McClelland bounds: why does the infinite polyene have 4/π per atom when √(2mn) gives √2?

Question

Take a conjugated skeleton in Hückel theory with n atoms, m bonds and an adjacency matrix A whose eigenvalues are x₁, …, xₙ. McClelland's bounds on the total π energy, in units of the resonance integral, read

√(2m + n(n−1)|det A|^(2/n)) ≤ Σⱼ |xⱼ| ≤ √(2mn).

For a long polyene m/n tends to 1, so the right side gives √2 per atom, while summing over the band gives 4/π. How are the two bounds proved? Is there a second proof that uses neither the Cauchy–Schwarz inequality nor the inequality of the arithmetic and geometric means? What does each proof assume, when is equality reached, and what accounts for the difference between √2 and 4/π?

Answer

For the infinite polyene, 4/π is the mean of the numbers |xⱼ| and √2 is their root mean square, so the difference of the squares is their variance. The first derivation below obtains the bounds by writing such differences as sums of non-negative terms. The second obtains them from Rolle's theorem, applied to a polynomial with real roots.

1. Conventions, and the link to the π energy

Take n ≥ 2 atoms with one π orbital each, the orbitals orthonormal, and n independent electrons. The Hamiltonian is H = αI + βA, with the same Coulomb integral α on each atom and the same resonance integral β < 0 on each bond. The entry Aᵢⱼ is 1 if atoms i and j are bonded and 0 otherwise, and the diagonal is zero. Since A is real and symmetric, its eigenvalues xⱼ, counted with multiplicity, are real. The orbital energies are α + βxⱼ, so a positive xⱼ is bonding. Write

yⱼ = |xⱼ|,   S = Σⱼ yⱼ,   D = |det A|.

The entry (A²)ᵢᵢ counts the neighbours of atom i, and adding these counts takes each bond twice. The traces and the determinant therefore give

Σⱼ xⱼ = 0,   Σⱼ yⱼ² = tr A² = 2m,   Πⱼ yⱼ = D.   (1)

The statement to be proved is

L ≤ S ≤ U,   where L = √(2m + n(n−1)D^(2/n)) and U = √(2mn).   (2)

With occupation numbers gⱼ between 0 and 2 that add up to n, the π energy is Eπ = nα + βW, where W = Σⱼ gⱼxⱼ. Subtracting Σⱼ xⱼ = 0 and using |gⱼ − 1| ≤ 1 gives

W = Σⱼ (gⱼ − 1)xⱼ ≤ S.   (3)

Equality in (3) means that each bonding orbital is doubly occupied and each antibonding orbital is empty. The ground state has this filling when neither the positive nor the negative eigenvalues number more than n/2: the electrons then suffice to fill the bonding orbitals, and the rest fit into the orbitals with xⱼ = 0.

An alternant skeleton is one whose atoms fall into two classes, with each bond joining different classes. Reversing the sign of an eigenvector on one class turns the eigenvalue x into −x. Positive and negative eigenvalues are then equally numerous, and the filling condition is met. Whenever W = S, the negative sign of β turns (2) into

nα + βU ≤ Eπ ≤ nα + βL.

2. First derivation: sums of non-negative terms

There are N = n(n−1)/2 pairs of indices i < j, and Σ′ denotes a sum over these pairs. Squaring S and using (1) gives

S² = 2m + 2 Σ′ yᵢyⱼ.   (4)

Upper bound. Each index belongs to n − 1 pairs, so

Σ′ (yᵢ − yⱼ)² = (n−1)·2m − 2 Σ′ yᵢyⱼ.

Eliminating the cross terms with (4) leaves

U² − S² = 2mn − S² = Σ′ (yᵢ − yⱼ)².   (5)

The right side is a sum of squares, hence S ≤ U. This is the Cauchy–Schwarz inequality for the vectors (y₁, …, yₙ) and (1, …, 1), with its remainder written out. The remainder vanishes if and only if all yⱼ are equal.

Lower bound. If D = 0, the claim is S² ≥ 2m, which follows from (4) because no product yᵢyⱼ is negative. If D > 0, all N products are positive. Each yⱼ occurs in n − 1 of them, so multiplying them together gives D^(n−1), and their geometric mean is

G = D^((n−1)/N) = D^(2/n).

Put uᵢⱼ = yᵢyⱼ/G. The uᵢⱼ multiply to 1, so Σ′ ln uᵢⱼ = 0. Since L² = 2m + 2NG, equation (4) gives S² − L² = 2G Σ′ (uᵢⱼ − 1). Subtracting the vanishing sum of logarithms, we get

S² − L² = 2G Σ′ (uᵢⱼ − 1 − ln uᵢⱼ).   (6)

The function u − 1 − ln u has the derivative 1 − 1/u, which is negative below u = 1 and positive above it. Its minimum is therefore the value 0 at u = 1. No term of (6) is negative, hence S ≥ L. This is the inequality of the arithmetic and geometric means for the N pair products, again with its remainder.

Equality in the lower bound. For D > 0, equation (6) requires all pair products to be equal. If n ≥ 3, any two indices i and j leave a third index k, and yᵢyₖ = yⱼyₖ gives yᵢ = yⱼ. If n = 2, the zero trace gives y₁ = y₂ directly. For D = 0, equality requires all pair products to vanish, so at most one eigenvalue differs from zero, and the zero trace makes that one vanish too. Conversely, if all yⱼ have a common value y, then L = S = U = ny. Thus either bound is reached if and only if all |xⱼ| are equal.

3. Second derivation: a polynomial with real roots

Form the polynomial whose roots are −y₁, …, −yₙ, and write its coefficients with the binomial coefficients C(n,k) taken out:

P(z) = Πⱼ (z + yⱼ) = Σₖ C(n,k) qₖ z^(n−k),   k = 0, …, n.

Here q₀ = 1 and q₁ = S/n, and in general qₖ is the average of all products of k of the yⱼ with distinct indices.

Step 1: tie the coefficients to the skeleton. Since A² has the eigenvalues yⱼ²,

(−1)ⁿ P(z)P(−z) = Πⱼ (z² − yⱼ²) = det(z²I − A²).

The coefficient of z^(2n−2) is n(n−1)q₂ − S² on the left and −tr A² = −2m on the right. The constant terms are (−1)ⁿqₙ² and (−1)ⁿ(det A)², and qₙ is not negative. Hence

S² = 2m + n(n−1)q₂,   qₙ = D.   (7)

Both bounds are now statements about the single coefficient q₂.

Step 2: differentiation keeps the roots real. Let a polynomial p of degree d ≥ 2 have all its roots real, t of them distinct. A root of multiplicity μ is a root of p′ of multiplicity μ − 1, which accounts for d − t roots of p′. By Rolle's theorem, each of the t − 1 gaps between neighbouring roots holds a further root of p′. The total is d − 1, the degree of p′, so there are no others and each root in a gap is simple.

This count has two consequences. First, the roots of p′ are real, and they are negative if those of p are. Second, a multiple root of p′ cannot lie in a gap, so it is a root of p with multiplicity higher by one.

Step 3: two operations on the coefficients. Represent a polynomial of degree d by the list (c₀, …, c_d), through

p(z) = Σᵢ C(d,i) cᵢ z^(d−i).

Because (d − i)C(d,i) = d·C(d−1,i), the polynomial p′(z)/d has the list (c₀, …, c_(d−1)). Differentiating and dividing by the degree thus strikes off the last entry.

Because C(d,i) = C(d,d−i), the polynomial z^d p(1/z) has the same list as p, written backwards. If the roots of p are negative, the new roots are their reciprocals and are negative as well. Both operations therefore preserve the property that all roots are real and negative.

Step 4: reduce to a quadratic. Assume D > 0 for now, so that the roots of P are negative and all qₖ are positive. Fix k with 1 ≤ k ≤ n − 1. Starting from (q₀, …, qₙ), strike off n − k − 1 entries, which leaves (q₀, …, qₖ₊₁). Reverse this list and strike off k − 1 more entries. What remains is (qₖ₊₁, qₖ, qₖ₋₁), the list of

qₖ₊₁z² + 2qₖz + qₖ₋₁.

By step 3 this quadratic has real roots, so its discriminant is not negative:

qₖ² ≥ qₖ₋₁qₖ₊₁,   k = 1, …, n − 1.   (8)

These are Newton's inequalities.

Step 5: the upper bound. For k = 1, inequality (8) reads q₂ ≤ q₁² = S²/n². Inserting it in (7) gives

S² ≤ 2m + (n−1)S²/n.

This rearranges to S²/n ≤ 2m, which is S ≤ U.

Step 6: the lower bound. Define the ratios ρₖ = qₖ/qₖ₋₁. Then (8) says

ρ₁ ≥ ρ₂ ≥ … ≥ ρₙ > 0.

From q₂ = ρ₁ρ₂ ≥ ρ₂² it follows that ρₖ ≤ √q₂ for each k ≥ 2. Multiplying the ratios together,

D = qₙ = q₂·ρ₃⋯ρₙ ≤ q₂·q₂^((n−2)/2) = q₂^(n/2),   (9)

where the product ρ₃⋯ρₙ is 1 for n = 2. So q₂ ≥ D^(2/n), and (7) gives S ≥ L.

Step 7: singular A. If D = 0, replace each yⱼ by yⱼ + ε with ε > 0. Steps 2 to 4 and the argument for (9) apply to any positive numbers, so q₂ ≤ q₁² and qₙ ≤ q₂^(n/2) hold for the shifted list. The qₖ are polynomials in ε, so both inequalities survive the limit ε → 0. Together with (7) they give (2).

Step 8: equality. S = U means q₂ = q₁². The derivative of P of order n − 2 is proportional to z² + 2q₁z + q₂, which then has a double root. Applying the second consequence of step 2 once for each differentiation shows that P has an n-fold root, so all yⱼ are equal.

For S = L with D > 0 and n ≥ 3, equality in (9) requires ρ₃ = √q₂. Since ρ₃ ≤ ρ₂ ≤ √q₂, this forces ρ₂² = q₂ = ρ₁ρ₂. Then ρ₁ = ρ₂, which is q₂ = q₁² again. For n = 2, the number of bonds is 0 or 1 and D = m, so L = U and the previous case applies. For D = 0, equality means q₂ = 0, so at most one yⱼ differs from zero, and the zero trace removes it. Conversely, equal yⱼ = y give qₖ = yᵏ and equality in both bounds.

4. What each route assumes

Both routes take from the matrix a real spectrum, the value of tr A² and the value of |det A|. Neither uses that the skeleton is connected, planar or alternant, or that the entries are 0 and 1. So (2) holds for any real symmetric matrix of order n ≥ 2, with 2m replaced by tr A². For unequal resonance integrals βwᵢⱼ and a common α, this replaces m by the sum of wᵢⱼ² over the bonds.

The first route treats the two bounds separately. Its upper bound needs squares of real numbers to be non-negative. Its lower bound needs non-negative pair products and, for D > 0, the inequality ln u ≤ u − 1. It delivers the distance to each bound as an explicit sum, (5) or (6).

The second route needs P to have real roots, and then uses Rolle's theorem and the discriminant of a quadratic. Positive yⱼ are needed for the reversal and for the ratios ρₖ, and continuity covers D = 0. Positive coefficients cannot replace real roots: z² + z + 1 has q₁ = 1/2 and q₂ = 1, in violation of (8). This route assumes neither of the two inequalities behind the first. It yields both bounds from one chain,

D^(2/n) ≤ q₂ ≤ (S/n)²,

whose outer members give the inequality of the arithmetic and geometric means as a consequence.

The zero trace is not needed for (2) in either route. It enters in (3) and in the condition for equality in the lower bound. Without it that condition fails: the diagonal matrix with entries 1, 0, 0 has S = L = 1, although its eigenvalues differ in modulus.

The filling condition of section 1 is a separate premise, needed to pass from S to the energy. By (3), W ≤ U holds for any filling, but W ≥ L can fail. The three-membered ring has the eigenvalues 2, −1, −1, so m = 3, D = 2 and S = 4, which lies between L = 3.94 and U = 4.24. Its third electron has to enter an antibonding orbital, so the ground state has W = 2·2 − 1 = 3, which is below L.

5. Skeletons that reach the bounds, and zero eigenvalues

If all |xⱼ| equal y, then A² = y²I. The off-diagonal entry (A²)ᵢⱼ counts the common neighbours of atoms i and j. All these entries vanish, so no atom has two neighbours. The diagonal entries show that each atom has y² neighbours, so y is 0 or 1. The skeleton either has no bonds or consists of separate two-atom units, the Hückel model of ethylene. For any connected skeleton with n ≥ 3, both inequalities in (2) are strict.

A single zero eigenvalue makes D vanish and reduces L to √(2m). Suppose that m ≥ 1 and that r eigenvalues differ from zero; the zero trace ensures r ≥ 2. Let D* be the product of their moduli. Their squares still add up to 2m and their moduli to S, so either derivation can be run on these r numbers alone:

√(2m + r(r−1)D*^(2/r)) ≤ S ≤ √(2mr).   (10)

6. The polyene: √2 against 4/π

Model the polyene as an open chain of n atoms with equal resonance integrals. It is alternant and has m = n − 1. The amplitudes vₛ on the atoms s = 1, …, n obey vₛ₋₁ + vₛ₊₁ = xvₛ with v₀ = vₙ₊₁ = 0. With θ = π/(n+1), the solutions are vₛ = sin(sjθ), and

xⱼ = 2 cos(jθ),   j = 1, …, n.

Expanding χₙ(x) = det(xI − A) along its last row gives χₙ = xχₙ₋₁ − χₙ₋₂, with χ₀ = 1 and χ₁ = x. At x = 0 this becomes χₙ(0) = −χₙ₋₂(0). Hence D = 1 for even n and D = 0 for odd n.

Take n even first. The positive eigenvalues are those with j ≤ n/2, and S is twice their sum. The identity

2 sin(θ/2) cos(jθ) = sin((j + ½)θ) − sin((j − ½)θ)

makes this sum telescope, and its upper end contributes sin((n+1)θ/2) = 1. The sum and its two bounds are

S = 2/sin(θ/2) − 2,   L = √((n−1)(n+2)),   U = √(2n(n−1)).   (11)

For n = 4 the second route can be followed term by term. Here χ₄ = x⁴ − 3x² + 1 and P(z) = (z² + √5 z + 1)², so q₁ = q₃ = √5/2, q₂ = 7/6 and q₄ = 1. The ratios ρ₁ to ρ₄ are 1.118, 1.043, 0.958 and 0.894, decreasing as (8) demands. Equation (7) gives S² = 20, between L² = 18 and U² = 24.

Per atom, (11) gives:

n = 2:   L/n = 1.0000,   S/n = 1.0000,   U/n = 1.0000
n = 4:   L/n = 1.0607,   S/n = 1.1180,   U/n = 1.2247
n = 6:   L/n = 1.0541,   S/n = 1.1647,   U/n = 1.2910
n = 10:   L/n = 1.0392,   S/n = 1.2053,   U/n = 1.3416
n = 100:   L/n = 1.0049,   S/n = 1.2660,   U/n = 1.4071

A set of n/2 separate two-atom units has S = n. Since L² − n² = n − 2, the lower bound by itself proves that an even chain with n ≥ 4 has a lower π energy than those units with the same α and β.

Compared with its two bounds, the exact sum per atom S/n of an even chain coincides with both at n = 2 and lies strictly between them for every longer chain; the curves show (11) with n treated as continuous, on a logarithmic axis. As the chain grows, S/n rises towards 4/π and U/n towards √2, so the upper gap stays open. The lower bound L/n passes through a maximum at n = 4 and then falls back towards 1.

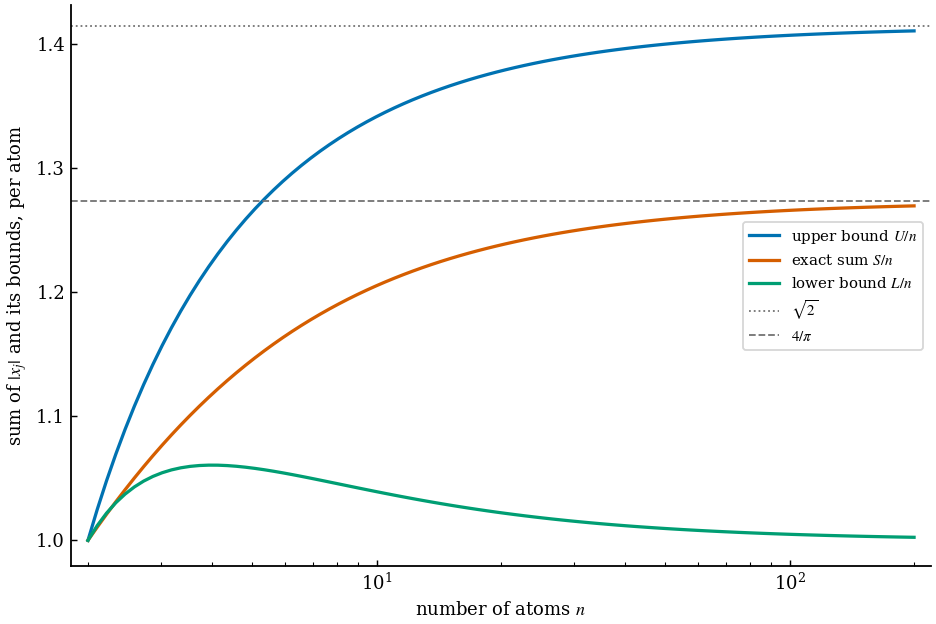

As n → ∞, n sin(θ/2) tends to π/2. The three quantities L/n, S/n and U/n then tend to

1 < 4/π < √2,   with 4/π = 1.2732 and √2 = 1.4142.

To identify the upper gap, divide (5) by n²:

(U/n)² − (S/n)² = (1/n) Σⱼ yⱼ² − ((1/n) Σⱼ yⱼ)².

The right side is the variance of the |xⱼ|. In the limit, the angles κ = jθ fill the interval from 0 to π uniformly. Over this interval the mean of |2 cos κ| is 4/π and the mean of 4 cos²κ is 2, so the variance is

2 − 16/π² = 0.379.

The moduli are spread from 0 to 2 however long the chain is made, whereas reaching U would require them to coincide. The ratio S/U tends to 2√2/π = 0.900.

For odd n the telescoping sum ends at j = (n−1)/2, where sin(nθ/2) = cos(θ/2). This gives S = 2 cot(θ/2) − 2, with the same limit 4/π per atom. Now D = 0, so L/n = √(2(n−1))/n tends to zero.

The bound (10) removes this difference between odd and even chains. There is one zero eigenvalue, so r = n − 1 and D* = |χₙ′(0)|. Differentiating the recurrence gives χₙ′(0) = χₙ₋₁(0) − χₙ₋₂′(0). Starting from χ₁′(0) = 1, the modulus grows by 1 at each odd n, so D* = (n+1)/2. Then D*^(2/r) tends to 1, and the lower bound (10) tends to 1 per atom, as for even n.

7. A two-dimensional channel

The same bounds apply to a honeycomb sheet with one orbital per atom, taken as a model of a two-dimensional channel. Use M × M cells with periodic boundaries and two atoms per cell. The first atom of each cell is bonded to the second atom of its own cell and of the next cell along each of the two lattice directions. The sheet is alternant, with n = 2M² and m = 3M², so U/n = √3.

For a Bloch wave with phases κ₁ and κ₂ per cell, each one of the M multiples of 2π/M in a period, A reduces to a 2 × 2 matrix. Its diagonal is zero, and its off-diagonal entries are f = 1 + exp(iκ₁) + exp(iκ₂) and the complex conjugate of f. The eigenvalues are ±|f|, with

|f|² = 3 + 2 cos κ₁ + 2 cos κ₂ + 2 cos(κ₁ − κ₂).

Thus S = 2 Σ |f| and D = Π |f|², both taken over the M² pairs of phases. For M = 10 these give

L/n = 1.393,   S/n = 1.575,   U/n = 1.732.

By (5), the upper gap again measures the variance of the |xⱼ|, which for this sheet is 3 − (S/n)² = 0.518.